Dear colleague,

Your gold-coated silicon lever, with the laser at its free end, can be weighed and its spring constant found from two thermal peaks, one frequency and one contact calibration. The readings below are made up for this exercise and rounded as data are. The unknowns are the static end stiffness $k$ and the lever mass $m$.

## The readings

| Quantity | Reading | Standard uncertainty |
|---|---|---|
| Temperature $T$ | 295 K | 1 K |
| Contact calibration $S$ | 48 nm/V | 3 percent |
| First thermal peak $A_1$ | 11.9 mV² | 2 percent |
| Second thermal peak $A_2$ | 3.78 mV² | 4 percent |
| First eigenfrequency $f_1$ | 13.2 kHz | 0.1 percent |

$A_n$ is the voltage variance of mode $n$: the one-sided power spectral density integrated over the whole peak, with the detector background subtracted. $S$ is end deflection per volt, recorded while a normal point force without a couple bends the lever at its end. The errors are independent.

## The model

Silicon and gold form one bonded beam of length $L$, with the same cross-section everywhere. Its bending rigidity $D$ and its mass per length $m/L$ are therefore constant. I take small deflections $w(x,t)$ about a straight rest shape, Euler–Bernoulli bending, a rigid clamp at $x=0$, a free end at $x=L$, vacuum, weak damping and classical thermal equilibrium at $T$. The voltage is proportional to the end slope $\theta=w'(L)$.

A static end force $P$ gives

$$w(x)=\frac{P x^2(3L-x)}{6D},\qquad k=\frac{P}{w(L)}=\frac{3D}{L^3},\qquad \theta=\frac{3}{2L}\,w(L).$$

The contact calibration thus converts every voltage $V$ into an apparent deflection

$$z^*=SV=\frac{2L}{3}\,\theta ,$$

whatever shape the lever has at that moment.

**Total variances.** For a quadratic energy, the variance of a coordinate is $k_BT$ times its static response to the conjugate load. For the end deflection this gives $\langle w(L)^2\rangle=k_BT/k$. The load conjugate to $\theta$ is an end couple $M$. It produces the uniform curvature $M/D$ and hence $\theta=ML/D$, so

$$\langle z^{*2}\rangle=\frac{4L^2}{9}\,\frac{k_BT\,L}{D}=\frac{4k_BT}{3k}.$$

**Division among modes.** Put $\xi=x/L$ and $w=\sum_n q_n(t)\,\phi_n(\xi)$, with $\int_0^1\phi_n^2\,d\xi=1$. The mode shapes obey $\phi_n''''=a_n^4\phi_n$, where primes on $\phi_n$ denote $d/d\xi$, and the end conditions require $\cos a_n\cosh a_n=-1$.

The end value follows without the explicit shape. Multiply the mode equation by $\xi\phi_n'$ and integrate by parts. With $\phi_n=\phi_n'=0$ at the clamp and $\phi_n''=\phi_n'''=0$ at the free end,

$$\frac32\int_0^1\phi_n''^2\,d\xi=\frac{a_n^4}{2}\left[\phi_n(1)^2-1\right].$$

Multiplying the mode equation by $\phi_n$ instead gives $\int_0^1\phi_n''^2\,d\xi=a_n^4$. Hence $\phi_n(1)^2=4$.

The modes are orthogonal, and the bending energy of mode $n$ is $\tfrac12(D/L^3)a_n^4q_n^2=\tfrac16ka_n^4q_n^2$. Equipartition yields $\langle q_n^2\rangle=3k_BT/(ka_n^4)$, so the end variance of mode $n$ is

$$4\langle q_n^2\rangle=\frac{12}{a_n^4}\,\frac{k_BT}{k},\qquad \sum_n\frac{12}{a_n^4}=1.$$

The sum follows from the total end variance. The first mode carries 97.1 percent of it.

For the slope we need the shape, up to a constant factor:

$$\phi_n\propto\cosh a_n\xi-\cos a_n\xi-\frac{\cosh a_n+\cos a_n}{\sinh a_n+\sin a_n}\,(\sinh a_n\xi-\sin a_n\xi).$$

Its end ratio is

$$r_n=\frac{\phi_n'(1)}{\phi_n(1)}=\frac{a_n\sin a_n\sinh a_n}{\sin a_n\cosh a_n-\cos a_n\sinh a_n}.$$

The apparent deflection of a mode is $2r_n/3$ times its true end deflection. Therefore

$$S^2A_n=\beta_n\frac{k_BT}{k},\qquad \beta_n=\frac{16\,r_n^2}{3a_n^4},\qquad \sum_n\beta_n=\frac43.$$

| Mode | $a_n$ | $12/a_n^4$ | $\beta_n$ |
|---|---|---|---|
| 1 | 1.88 | 0.971 | 0.817 |
| 2 | 4.69 | 0.0247 | 0.251 |
| 3 | 7.85 | 0.00315 | 0.0863 |

## Inverting the data

Each peak gives its own stiffness,

$$k_n=\frac{\beta_nk_BT}{S^2A_n}.$$

The results are $k_1=$ 0.121 N/m and $k_2=$ 0.117 N/m. Before combining them, check that they agree. In $\ln(k_1/k_2)$ the errors of $T$ and $S$ cancel, leaving the standard uncertainty $\sqrt{\epsilon_1^2+\epsilon_2^2}$, where $\epsilon_n$ is the relative uncertainty of $A_n$. The observed difference is 0.75 of these units, so the two peaks are compatible.

The lever correction matters here. If $\beta_n$ were replaced by $12/a_n^4$, the same peaks would give 0.144 and 0.0116 N/m, a logarithmic difference of 56 standard uncertainties.

The plot below shows the reason: it compares the lever's shape under a static end force with its first two mode shapes, all scaled to the same end deflection. At the free end mode 1 is slightly less steep than the static shape and mode 2 much steeper. The contact calibration therefore reports 0.918 times the true end deflection for the first mode and 3.19 times for the second.

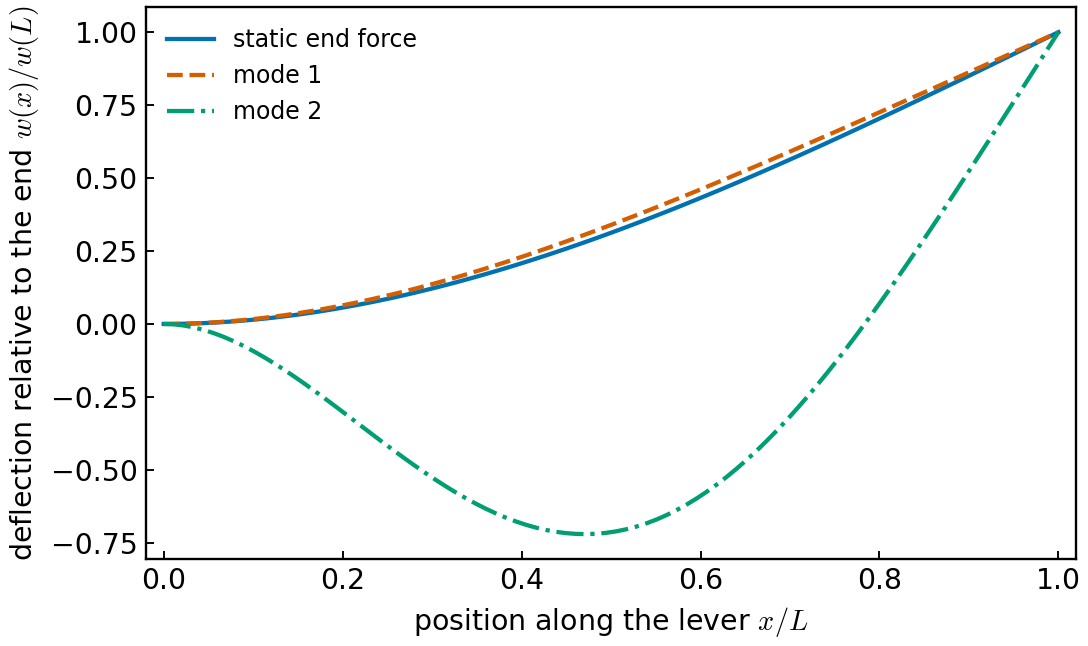

Combine the logarithms with weights $w_1+w_2=1$:

$$k=k_1^{w_1}k_2^{w_2},\qquad w_1=\frac{\epsilon_1^{-2}}{\epsilon_1^{-2}+\epsilon_2^{-2}}.$$

This choice minimises $w_1^2\epsilon_1^2+w_2^2\epsilon_2^2$. The errors of $T$ and $S$ enter both estimates equally, so they do not alter the weights. With $w_1=$ 0.800, the stiffness is $k=$ 0.121 N/m.

The mass follows from the frequency. The kinetic energy of a mode is $\tfrac12m\dot q_n^2$, so

$$(2\pi f_1)^2=\frac{ka_1^4}{3m},\qquad m=\frac{ka_1^4}{3(2\pi f_1)^2}.$$

This gives $m=$ 7.23 × 10⁻¹¹ kg. Neither result required the length, the layer thicknesses or an elastic modulus.

## How the errors carry through

To first order,

$$\frac{\delta k}{k}=\frac{\delta T}{T}-2\frac{\delta S}{S}-w_1\frac{\delta A_1}{A_1}-w_2\frac{\delta A_2}{A_2}.$$

Squaring and averaging independent errors gives

$$\epsilon_k^2=\epsilon_T^2+4\epsilon_S^2+\epsilon_A^2,\qquad \epsilon_A^2=\frac{1}{\epsilon_1^{-2}+\epsilon_2^{-2}}.$$

Here $\epsilon_k=$ 6.27 percent, or 0.0076 N/m. The contact calibration supplies 92 percent of the variance $\epsilon_k^2$. Halving $\epsilon_S$ would lower $\epsilon_k$ to 3.51 percent; halving both peak uncertainties instead would lower it to 6.08 percent. Your next hour belongs to the contact curve.

For the mass, $\delta m/m=\delta k/k-2\,\delta f_1/f_1$, and therefore

$$\epsilon_m^2=\epsilon_k^2+4\epsilon_f^2.$$

This amounts to 6.27 percent, or 4.5 × 10⁻¹² kg. The errors of $k$ and $m$ are correlated: their ratio $k/m=3(2\pi f_1)^2/a_1^4$ has a relative uncertainty of $2\epsilon_f$, which is 0.20 percent.

The fit also predicts a peak that it has not used:

$$A_3=\frac{\beta_3k_BT}{kS^2}=\beta_3\left(\frac{A_1}{\beta_1}\right)^{w_1}\left(\frac{A_2}{\beta_2}\right)^{w_2}.$$

$T$ and $S$ have dropped out, so the relative uncertainty is $\epsilon_A$. Look for a third peak of 1.26 mV², with an uncertainty of 0.023 mV² from the fit. It tests the mode shapes and the slope readout independently of the contact calibration.

With best wishes,

Your theorist